# Rotation curve of one Gaussian CD band (20 marks)

**Question.** A solution of a chiral cobalt(III) tris-chelate, modelled on $[\mathrm{Co(en)_3}]^{3+}$, has a single circular dichroism (CD) band near 490 nm with molar ellipticity

$$[\theta](\lambda)=\theta_0e^{-x^2},\qquad x=\frac{\lambda-\lambda_0}{\Delta},\qquad \theta_0>0 .$$

Show by two methods that its Kronig-Kramers transform is

$$[\phi](\lambda)=\frac{2\theta_0}{\sqrt\pi}\left[F(x)-\frac{\Delta}{2(\lambda+\lambda_0)}\right],\qquad F(x)=e^{-x^2}\int_0^x e^{s^2}ds .$$

Find the extrema and the peak-to-trough amplitude of the resonant term, which is the term in the Dawson integral $F$.

## Conventions

$\Delta$ is the half-width at $1/e$ of the maximum. Both $[\theta]$ and the molar rotation $[\phi]$ are in deg cm² dmol⁻¹. The difference $\Delta\varepsilon=\varepsilon_L-\varepsilon_R$ is in L mol⁻¹ cm⁻¹. For a linear, causal, isotropic medium the transform is

$$[\phi](\lambda)=\frac{2}{\pi}\,\mathrm P\!\!\int_0^\infty[\theta](\lambda')\frac{\lambda'}{\lambda^2-\lambda'^2}\,d\lambda' ,\qquad(1)$$

where P denotes the principal value. The molar amplitude is $a=([\phi]_{\text{long}}-[\phi]_{\text{short}})/100$, with the extremum at longer wavelength first.

## Method 1: direct integration (8 marks)

**Splitting the kernel.** Since

$$\frac{2\lambda'}{\lambda^2-\lambda'^2}=\frac1{\lambda-\lambda'}-\frac1{\lambda+\lambda'},$$

equation (1) becomes $[\phi]=(\theta_0/\pi)(I_1-I_2)$. With $t=(\lambda'-\lambda_0)/\Delta$,

$$I_1=\mathrm P\!\!\int_{-\lambda_0/\Delta}^\infty\frac{e^{-t^2}}{x-t}\,dt,\qquad I_2=\int_{-\lambda_0/\Delta}^\infty\frac{\Delta\,e^{-t^2}}{\lambda+\lambda_0+\Delta t}\,dt .$$

**Resonant part.** Extend the lower limit of $I_1$ to $-\infty$. The added range has $x-t\ge\lambda/\Delta$, so it contributes at most $(\Delta/\lambda)\int_{\lambda_0/\Delta}^\infty e^{-t^2}dt$, which is dropped. Put $t=x-u$ and pair $u$ with $-u$:

$$I_1=e^{-x^2}\,\mathrm P\!\!\int_{-\infty}^{\infty}\frac{e^{-u^2+2xu}}{u}\,du=e^{-x^2}K(x),\qquad K(x)=2\int_0^\infty e^{-u^2}\frac{\sinh 2xu}{u}\,du .$$

Differentiation removes the denominator:

$$K'(x)=4\int_0^\infty e^{-u^2}\cosh(2xu)\,du=2\sqrt\pi\,e^{x^2}.$$

With $K(0)=0$, integration gives $K(x)=2\sqrt\pi\int_0^xe^{s^2}ds$, hence $I_1=2\sqrt\pi\,F(x)$.

**Background part.** Let $s=\lambda+\lambda_0$ and use the identity

$$\frac1{s+\Delta t}=\frac1s-\frac{\Delta t}{s^2}+\frac{\Delta^2t^2}{s^2(s+\Delta t)} .$$

- The first term gives $\sqrt\pi\,\Delta/s$ when its lower limit is extended to $-\infty$.
- The second gives $-(\Delta^2/2s^2)e^{-(\lambda_0/\Delta)^2}$.
- In the third, $s+\Delta t=\lambda+\lambda'\ge\lambda$, so its contribution is at most $\sqrt\pi\,\Delta^3/(2s^2\lambda)$.

Keeping the first term,

$$I_2=\frac{\sqrt\pi\,\Delta}{\lambda+\lambda_0}.$$

Therefore

$$[\phi]=\frac{\theta_0}{\pi}\left[2\sqrt\pi\,F(x)-\frac{\sqrt\pi\,\Delta}{\lambda+\lambda_0}\right]=\frac{2\theta_0}{\sqrt\pi}\left[F(x)-\frac{\Delta}{2(\lambda+\lambda_0)}\right].$$

**Extrema of the resonant term.** Differentiating the definition of $F$ gives

$$F'=1-2xF,\qquad F''=-2F-2xF' .$$

For $x>0$ the function $F$ is positive. At a stationary point there, $F''=-2F<0$, so the point is a maximum. Two maxima would need a minimum between them, so there is at most one. There is one, because $F(0)=0$ and, by l'Hôpital's rule, $F\to0$ as $x\to\infty$. It satisfies

$$2x_mF(x_m)=1,\qquad x_m= $$ 0.9241.

As $F$ is odd, the minimum is at $-x_m$. The amplitude of the resonant term is

$$A=\frac{2\theta_0}{\sqrt\pi}\,2F(x_m)=\frac{2\theta_0}{\sqrt\pi\,x_m},$$

which is 1.22 $\theta_0$.

## Method 2: an analytic function with the band as real part (8 marks)

**Building block.** For $\mathrm{Im}\,z\ge0$ define

$$h(z)=\frac1{\sqrt\pi}\int_0^\infty e^{-t^2/4}e^{izt}\,dt .$$

It is analytic in the upper half-plane and continuous down to the real axis. One integration by parts gives $|h(z)|\le 2/(\sqrt\pi\,|z|)$. On the real axis $h(x)=C(x)+iS(x)$, where

$$C(x)=\frac1{\sqrt\pi}\int_0^\infty e^{-t^2/4}\cos(xt)\,dt=e^{-x^2},\qquad S(x)=\frac1{\sqrt\pi}\int_0^\infty e^{-t^2/4}\sin(xt)\,dt .$$

Differentiating $S$ and integrating by parts,

$$S'(x)=\frac1{\sqrt\pi}\int_0^\infty t\,e^{-t^2/4}\cos(xt)\,dt=\frac2{\sqrt\pi}-2xS(x),\qquad S(0)=0 .\qquad(2)$$

The function $2F/\sqrt\pi$ satisfies the same first-order equation and the same initial condition, so $S=2F/\sqrt\pi$.

**Band and mirror band.** Let $y=(\lambda+\lambda_0)/\Delta$ and

$$W(\lambda)=\theta_0\,[h(x)-h(y)]=U(\lambda)+iV(\lambda),\qquad U=\theta_0\left(e^{-x^2}-e^{-y^2}\right).$$

For $\lambda>0$, $U$ differs from the given band by less than $\theta_0e^{-(\lambda_0/\Delta)^2}$. This method takes $U$ as the CD band. It is odd in $\lambda$.

**Cauchy's theorem.** Integrate $W(\zeta)/(\zeta-\lambda)$ along the real axis, passing above the pole, and close the path with a large semicircle in the upper half-plane. The bound on $h$ makes the semicircle's contribution vanish, so

$$\mathrm P\!\!\int_{-\infty}^{\infty}\frac{W(\lambda')}{\lambda'-\lambda}\,d\lambda'=i\pi W(\lambda).$$

The real part of this equation is

$$V(\lambda)=\frac1\pi\,\mathrm P\!\!\int_{-\infty}^{\infty}\frac{U(\lambda')}{\lambda-\lambda'}\,d\lambda'=\frac2\pi\,\mathrm P\!\!\int_0^\infty U(\lambda')\frac{\lambda'}{\lambda^2-\lambda'^2}\,d\lambda' ,$$

where the last step folds the negative axis onto the positive one with $U(-\lambda')=-U(\lambda')$. This is equation (1), so $V=[\phi]$ and

$$[\phi]=\theta_0\,[S(x)-S(y)]=\frac{2\theta_0}{\sqrt\pi}\,[F(x)-F(y)] .$$

The background is thus the rotation of the mirror band at $-\lambda_0$. Repeated integration by parts in $S(y)$ gives, for large $y$,

$$F(y)=\frac1{2y}+\frac1{4y^3}+O(y^{-5}).$$

The leading term is $\Delta/[2(\lambda+\lambda_0)]$, and the stated formula follows.

**Extrema of the resonant term.** Expand the cosine in (2) and integrate term by term with $\int_0^\infty t^{2n+1}e^{-t^2/4}dt=2\cdot4^n\,n!$:

$$S'(x)=\frac2{\sqrt\pi}\sum_{n=0}^\infty\frac{(-4)^n\,n!}{(2n)!}\,x^{2n}.$$

The exchange is allowed because $\int_0^\infty t\,e^{-t^2/4}\cosh(xt)\,dt$ is finite. The sum has a zero at $x_m=$ 0.9241. By (2), a stationary point with $x>0$ has $S=1/(\sqrt\pi\,x)>0$ and $S''=-2S<0$. Each such point is a maximum, so there is no second one. As $S$ is odd, the minimum is at $-x_m$. Evaluating the sine integral at $x_m$ gives the amplitude $2\theta_0S(x_m)=$ 1.22 $\theta_0$.

## Conversion to Δε and model values (2 marks)

The field amplitudes of the two circular components are proportional to $10^{-A_L/2}$ and $10^{-A_R/2}$, where $A_L$ and $A_R$ are their absorbances. With $\delta=A_L-A_R$ the ellipticity $\psi$ obeys

$$\tan\psi=\frac{10^{\delta/4}-10^{-\delta/4}}{10^{\delta/4}+10^{-\delta/4}},$$

so $\psi=\delta\ln10/4$ in radians to first order in $\delta$. Converting to degrees and to molar units,

$$[\theta]=\kappa\,\Delta\varepsilon,\qquad \kappa=100\cdot\frac{180}{\pi}\cdot\frac{\ln10}{4},$$

with $\kappa=$ 3298.2. Hence

$$a=\frac{A}{100}=\frac{2\kappa}{100\sqrt\pi\,x_m}\,\Delta\varepsilon_{\max},$$

which is $a=$ 40.3 $\Delta\varepsilon_{\max}$.

For the model band take $\lambda_0=$ 490 nm, an assumed half-width $\Delta=$ 30 nm and an assumed maximum $\Delta\varepsilon_{\max}=$ 2 L mol⁻¹ cm⁻¹. Then $\theta_0=$ 6600 deg cm² dmol⁻¹, and the resonant term gives $a=$ 80.5. The complete formula, with its background term, has these extrema:

| | $x$ | $\lambda$ / nm | $[\phi]$ / deg cm² dmol⁻¹ |
|---|---|---|---|
| Peak | 0.9245 | 517.7 | 3916 |
| Trough | −0.9246 | 462.3 | −4144 |

The background lowers both extrema. It raises the peak-to-trough amplitude by 0.080 percent, to 1.222 $\theta_0$.

How does the rotation curve lie relative to the CD band that produces it? The plot shows $[\theta]$ and the complete $[\phi]$ of the model band, with $\lambda_0=$ 490 nm, $\Delta=$ 30 nm and $\Delta\varepsilon_{\max}=$ 2 L mol⁻¹ cm⁻¹. The rotation has its trough on the short-wavelength side of the band, changes sign close to the CD maximum and peaks on the long-wavelength side, and its wings reach well beyond those of the CD band.

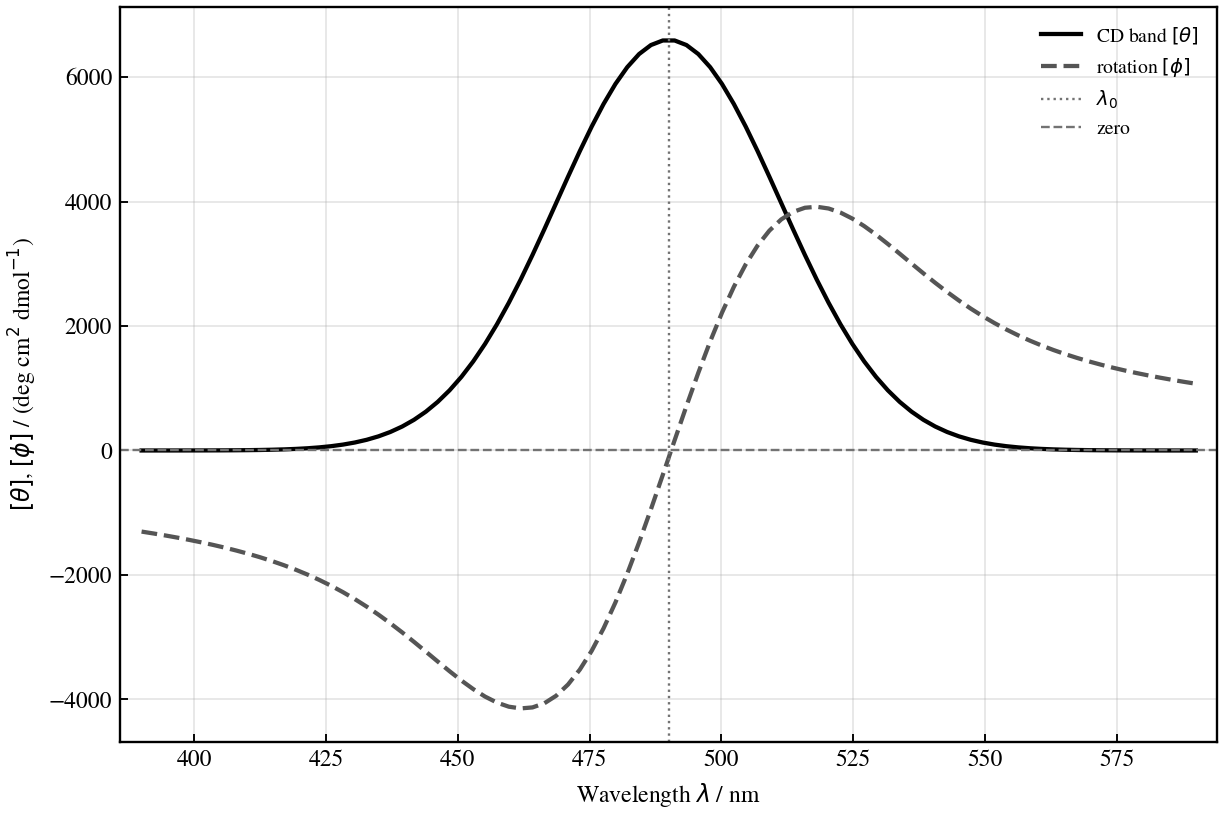

## What each method assumes (2 marks)

**Both methods** assume equation (1), a single band that is Gaussian in wavelength, and $\Delta$ small compared with $\lambda_0$ and with $\lambda+\lambda_0$. The values $\pm x_m$, $A$ and $a$ belong to the resonant term.

**Method 1** keeps the given Gaussian on $\lambda'>0$. It drops the tail beyond $\lambda'=0$ and the remainder of $I_2$. That remainder, relative to the term kept, is at most $\Delta^2/[2\lambda(\lambda+\lambda_0)]$, which is 9.4 × 10⁻⁴ at the centre of the model band. The method also needs differentiation under the integral sign, which the factor $e^{-u^2}$ permits.

**Method 2** replaces the band by the odd function $U$, for which $F(x)-F(y)$ holds without further approximation. It needs analyticity and decay of $W$ in the upper half-plane, both shown above. Its one approximation after that is the leading term of $F(y)$ at large $y$. The first term left out, relative to the term kept, is $1/(2y^2)$, which is 4.7 × 10⁻⁴ at the centre of the model band.